Dear colleague,

Your fin lies beside a boundary between two gate metals, and aluminium that crosses this boundary shifts its threshold. Here is the estimate as a problem with its solution.

## Problem

A model gate film contains aluminium at concentration $C_0$ for $x<0$ and none for $x>0$. The fin's channel lies under the initially Al-free side, from $x=a$ to $x=a+w$, with $a=$ 40 nm and $w=$ 8 nm. The anneal lasts $t=$ 10 s at constant temperature.

The model's premises are:

- Fast grain-boundary diffusion is represented by one effective diffusivity, equal on both sides and constant, with the assumed value $D=$ 4 × 10⁻¹³ cm²/s.
- The film extends without limit in both directions, and the concentration $C$ depends on $x$ and time alone.
- The local threshold shift is $\Delta V\,C/C_0$, with an assumed full value $\Delta V=$ −300 mV at $C=C_0$. The fin's shift is the average of the local shift over $a<x<a+w$. A negative sign means a lowered threshold.

(a) Find the fin's mean threshold shift $\overline{\delta V}$.

(b) Find the smallest distance $a$ that keeps its magnitude within 5 mV for the same anneal and fin width.

## Solution

**Concentration.** The diffusion equation $\partial C/\partial t=D\,\partial^2C/\partial x^2$ spreads each thin slice of the initial step into a Gaussian. With $s=\sqrt{Dt}$, the sum over slices is

$$C(x,t)=\frac{C_0}{2s\sqrt{\pi}}\int_{-\infty}^{0}e^{-(x-\xi)^2/(4s^2)}\,d\xi=\frac{C_0}{2}\,\mathrm{erfc}\!\left(\frac{x}{2s}\right),$$

where the substitution $u=(x-\xi)/(2s)$ gives the last form.

**Average.** Define

$$\mathrm{ierfc}(z)=\int_z^\infty \mathrm{erfc}(u)\,du=\frac{e^{-z^2}}{\sqrt{\pi}}-z\,\mathrm{erfc}(z),$$

the closed form following by integration by parts. Setting $x=2su$ in the average gives

$$\overline{\delta V}=\frac{\Delta V}{2w}\int_a^{a+w}\mathrm{erfc}\!\left(\frac{x}{2s}\right)dx=\Delta V\,\frac{s}{w}\left[\mathrm{ierfc}\!\left(\frac{a}{2s}\right)-\mathrm{ierfc}\!\left(\frac{a+w}{2s}\right)\right].$$

The concentration $C_0$ has cancelled.

**(a) Your fin.** The diffusion length is

$s=\sqrt{Dt}=$ 2.00 × 10⁻⁶ cm $=$ 20 nm.

The two arguments are pure numbers:

| Edge | $x$ (nm) | $x/(2s)$ | $\mathrm{ierfc}$ |
|---|---:|---:|---:|
| Near | 40 | 1.000 | 0.050255 |
| Far | 48 | 1.200 | 0.026049 |

The factor $s/w$ is 2.50, and the bracket is 0.02421. Their product, 0.0605, is the mean of $C/C_0$ over the channel. Multiplication by $\Delta V$ gives

$\overline{\delta V}=$ **−18.2 mV**.

This exceeds the limit of 5 mV in magnitude, so the fin must move away from the boundary.

**(b) Required distance.** Because $\mathrm{erfc}$ decreases with its argument, the mean shift shrinks in magnitude as $a$ grows. The smallest permitted distance therefore makes the magnitude equal to the limit $V_{\max}=$ 5 mV. With $z=a/(2s)$ and $h=w/(2s)=$ 0.200, the condition is

$$\frac{\mathrm{ierfc}(z)-\mathrm{ierfc}(z+h)}{2h}=\frac{V_{\max}}{|\Delta V|}.$$

The right side is 0.0167, and the numerical root is $z=$ 1.410. Hence

$a_{\min}=2sz=$ **56.4 nm**,

which is 16.4 nm farther from the boundary than your present fin edge.

The magnitude of the fin's mean shift is compared with the limit of 5 mV as the distance $a$ varies, with $w=$ 8 nm, $t=$ 10 s, $D=$ 4 × 10⁻¹³ cm²/s and $\Delta V=$ −300 mV held fixed. The curve lies well above the limit at your present edge, and it flattens as it falls to the crossing at $a_{\min}$, so each further nanometre of distance gains less than the one before.

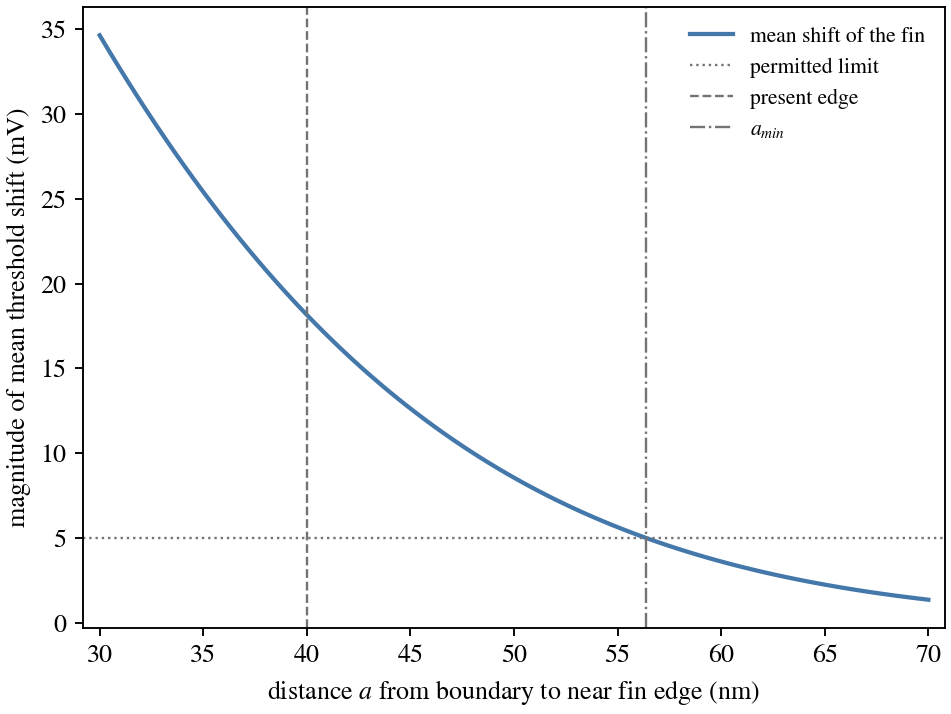

